Dear colleague,

In the model below, the remanence you read after saturation counts those regions of the sample whose internal bias is weaker than their coercive field. I shall derive this, evaluate it for Gaussian bias, find when the loop is pinched, and put in numbers for a model of acceptor-doped BaTiO₃ before and after unpinning.

I need three premises. First, the sample consists of many independent regions of equal volume, called hysterons. Each has a state σ = +1 or −1 ("up" or "down") and a polarisation σP_s along the axis of the uniform applied field E. I count the switchable polarisation alone, so that P = P_s⟨σ⟩, where the brackets denote the average over hysterons.

Second, each hysteron has a square loop and feels the field E + b, where b is its internal bias. It goes up when E + b exceeds E_c, goes down when E + b falls below −E_c, and otherwise keeps its state. The coercive field E_c > 0 is the same for all, and switching is instantaneous, without thermal activation. In terms of the applied field, the thresholds are E_c − b for going up and −E_c − b for going down.

Third, each bias stays fixed while you trace one loop, and the biases have a smooth, even probability density, f(−b) = f(b). Write F(u) for the fraction of hysterons with b < u. Then F′ = f, and evenness gives F(−u) = 1 − F(u).

Now start from positive saturation, with every hysteron up, and lower the field to E. A hysteron is still up if b > −E_c − E. The fraction that is up is therefore 1 − F(−E_c − E) = F(E + E_c). Since ⟨σ⟩ is twice this fraction minus one, the descending branch is

P↓(E) = P_s [2F(E + E_c) − 1].   (1)

Start instead from negative saturation and raise the field to E. A hysteron has gone up if b > E_c − E, which holds for the fraction 1 − F(E_c − E) = F(E − E_c). The ascending branch is

P↑(E) = P_s [2F(E − E_c) − 1].   (2)

The remanence is P_r = P↓(0). Using 1 − F(E_c) = F(−E_c), I obtain for the ratio r = P_r/P_s

r = F(E_c) − F(−E_c) = ∫ f(b) db, taken from −E_c to E_c.   (3)

You can read (3) directly. At zero applied field, hysterons with b > E_c are forced up and those with b < −E_c are forced down, and these two equally large groups cancel. Those with |b| < E_c can rest in either state, and they carry the memory. Their upward thresholds E_c − b all lie below 2E_c. A pulse of height 2E_c or more therefore gives you the saturated remanence from any initial state, even if the bias distribution has unbounded tails.

Take for f the Gaussian of zero mean and standard deviation s,

g(b) = exp(−b²/(2s²)) / (s√(2π)).   (4)

Insert it in (3), use evenness to integrate from 0 to E_c and double the result, and substitute t = b/(s√2). The integrand 2g(b) db becomes (2/√π) exp(−t²) dt, and the upper limit becomes E_c/(s√2). The integral of (2/√π) exp(−t²) from 0 to z defines erf(z), so

P_r/P_s = erf(E_c/(s√2)).   (5)

This is the main result. The ratio tends to 1 as s/E_c → 0, and its leading term for large s/E_c is √(2/π) E_c/s. Differentiating at fixed E_c gives

dr/ds = −√(2/π) (E_c/s²) exp(−E_c²/(2s²)) < 0.   (6)

Thus wake-up, by which I mean a rise of the remanence, follows from a narrowing of s, with no change in P_s or E_c.

You can check (5) against the rest of the loop. At a constant sweep rate the switching current is proportional to dP/dE, which by (2) equals 2P_s f(E − E_c) on the ascending branch. For Gaussian bias this is a single peak with centre E_c, standard deviation s and area 2P_s. The peak thus supplies all three quantities needed to predict P_r.

To decide whether the loop is pinched, consider its vertical opening,

Δ(E) = P↓ − P↑ = 2P_s [F(E + E_c) − F(E − E_c)].   (7)

Its slope is Δ′(E) = 2P_s [f(E + E_c) − f(E − E_c)], which vanishes at E = 0 because f is even. Differentiating again and using the oddness of f′ gives

Δ″(0) = 4P_s f′(E_c).   (8)

I call the loop pinched when Δ″(0) > 0, so that the opening has a local minimum, a waist, at zero field. By (8), pinching means that the bias density is rising at b = E_c. The single Gaussian has g′(E_c) = −E_c g(E_c)/s² < 0. It therefore gives a slanted loop of reduced remanence, without a waist, for every s.

To obtain a waist while keeping zero mean, divide the hysterons into two equal Gaussian populations centred at +b₀ and −b₀, with b₀ > 0:

f(b) = ½ [g(b − b₀) + g(b + b₀)].   (9)

The variance of this split distribution is s² + b₀². The two populations contribute equally to (3), since the interval of integration is symmetric. The substitution t = (b − b₀)/(s√2) then gives

r = ½ [erf((E_c − b₀)/(s√2)) + erf((E_c + b₀)/(s√2))],   (10)

which reduces to (5) as b₀ → 0. Expanding the squares in (9) gives f(b) = g(b) exp(−b₀²/(2s²)) cosh(b₀b/s²), whose logarithmic derivative is

f′(b)/f(b) = [b₀ tanh(b₀b/s²) − b]/s².   (11)

By (8), the condition for pinching is therefore

b₀ tanh(b₀E_c/s²) > E_c.   (12)

Since tanh y is less than both 1 and y for y > 0, this requires both b₀ > E_c and b₀ > s. For b₀ > s, the function b₀ tanh(b₀b/s²) leaves the origin with slope greater than 1, is concave for b > 0, and is bounded. It therefore crosses the line of unit slope through the origin at one positive value b_p. By (11), f rises between 0 and b_p and falls beyond, so (12) is equivalent to b_p > E_c. On the ascending branch you then see two current peaks, at E_c − b_p and E_c + b_p, the first of which comes before the field has changed sign.

In a pinched loop you must distinguish narrowing each population from contracting the whole distribution. Differentiation of (4) shows that ∂g/∂s = s g″, and (9) inherits this relation. Integrating it over the interval in (3), at fixed b₀, gives

∂r/∂s = s [f′(E_c) − f′(−E_c)] = 2s f′(E_c).   (13)

Comparison with (8) shows that, as long as the loop is pinched, reducing s alone lowers the remanence.

As a fourth premise, I describe unpinning as a contraction of every bias by a common factor, b → λb with 0 < λ ≤ 1, at fixed E_c and P_s. This sends s to λs and b₀ to λb₀. A hysteron now carries memory if its original bias satisfies |b| < E_c/λ. With F and f still denoting the original distribution,

r(λ) = 2F(E_c/λ) − 1,   dr/dλ = −2E_c f(E_c/λ)/λ² < 0.   (14)

The remanence therefore rises as λ falls, for the single Gaussian and the split distribution alike. The maxima of the split density move to ±λb_p, so a pinched loop loses its waist at

λ* = E_c/b_p.   (15)

Two features of the saturated loop survive the contraction. Since F(0) = ½, the branches (1) and (2) cross P = 0 at −E_c and +E_c for every λ. Also, each hysteron traces a rectangle of width 2E_c and height 2P_s, which its bias shifts without changing its size. Averaging over hysterons gives the loop area

∫ Δ(E) dE = 4E_cP_s, taken over all E.   (16)

If you find that unpinning changes either the crossing fields or the area, at least one of the four premises fails.

For the numerical illustration, take tetragonal BaTiO₃ with lattice constants a = 3.994 Å and c = 4.034 Å (compiled values at 300 K, Wikipedia), and an acceptor in a fraction x = 0.01 of the unit cells. I assume that each acceptor forms one defect dipole with an oxygen vacancy. The dipole density is then n = x/(a²c) = 1.55 × 10²⁰ cm⁻³.

Assume further that a dipole has energy −wσ if it points up, +wσ if it points down, and zero if it lies across the axis. Let η be the fraction of a hysteron's dipoles pointing up minus the fraction pointing down. The state-dependent energy density is −σ(P_sE + nwη) = −σP_s(E + b), which identifies the bias as

b = Bη,   B = nw/P_s.   (17)

I take the assumed model parameters w = 20 meV, P_s = 0.25 C/m² and E_c = 2 kV/cm, so the results that follow belong to the model. They give B = 19.9 kV/cm. For the pinned state I assume that η has zero mean and standard deviation 0.25, and for unpinning I assume λ = 0.2. I let η run over the whole real line; in both distributions used below, the weight outside its physical range |η| ≤ 1 is at most 6.3 × 10⁻⁵.

If η is a single Gaussian, s = 4.98 kV/cm before unpinning. Equation (5) gives P_r/P_s = 0.312, or P_r = 0.0780 C/m². After unpinning, s = 0.996 kV/cm and P_r/P_s = 0.955, or P_r = 0.239 C/m². The remanence has grown by a factor of 3.06, and neither loop has a waist.

Now divide the same total variance between two populations, each with an assumed standard deviation of 0.1 in η. Then s = 1.99 kV/cm and b₀ = 4.56 kV/cm. The left side of (12) is 4.47 kV/cm, which exceeds E_c, so this loop is pinched, and (10) gives P_r/P_s = 0.0985. Halving s at fixed b₀ would lower that ratio to 0.0050. Contracting all the biases instead removes the waist at λ* = 0.438, and at λ = 0.2 it brings P_r/P_s to 0.997. The remanence of the pinched sample thus rises from 0.0246 to 0.249 C/m², while the area of its saturated loop stays at 0.200 J/cm³.

The narrow waist of the pinned loop opens to almost the full height 2P_s on unpinning, yet both loops cross P = 0 at ±E_c and enclose the same area. The curves are the branches (1) and (2) for the split distribution (9), first with s = 1.99 kV/cm and b₀ = 4.56 kV/cm, then with every bias contracted by λ = 0.2. I hold P_s = 0.25 C/m² and E_c = 2 kV/cm fixed.

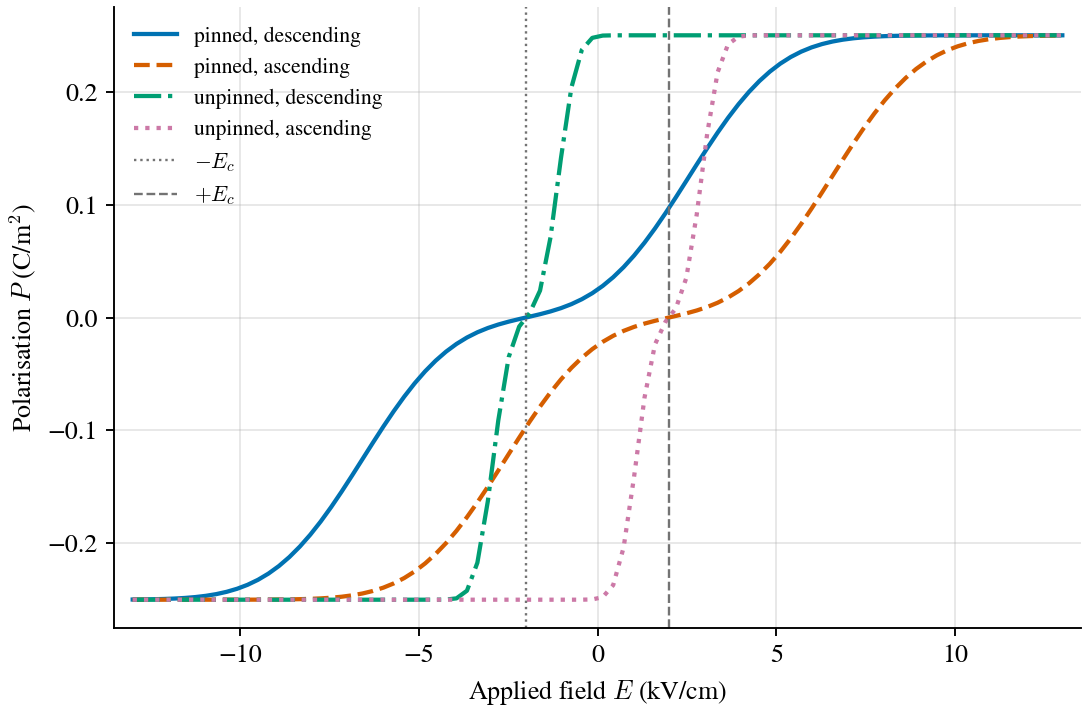

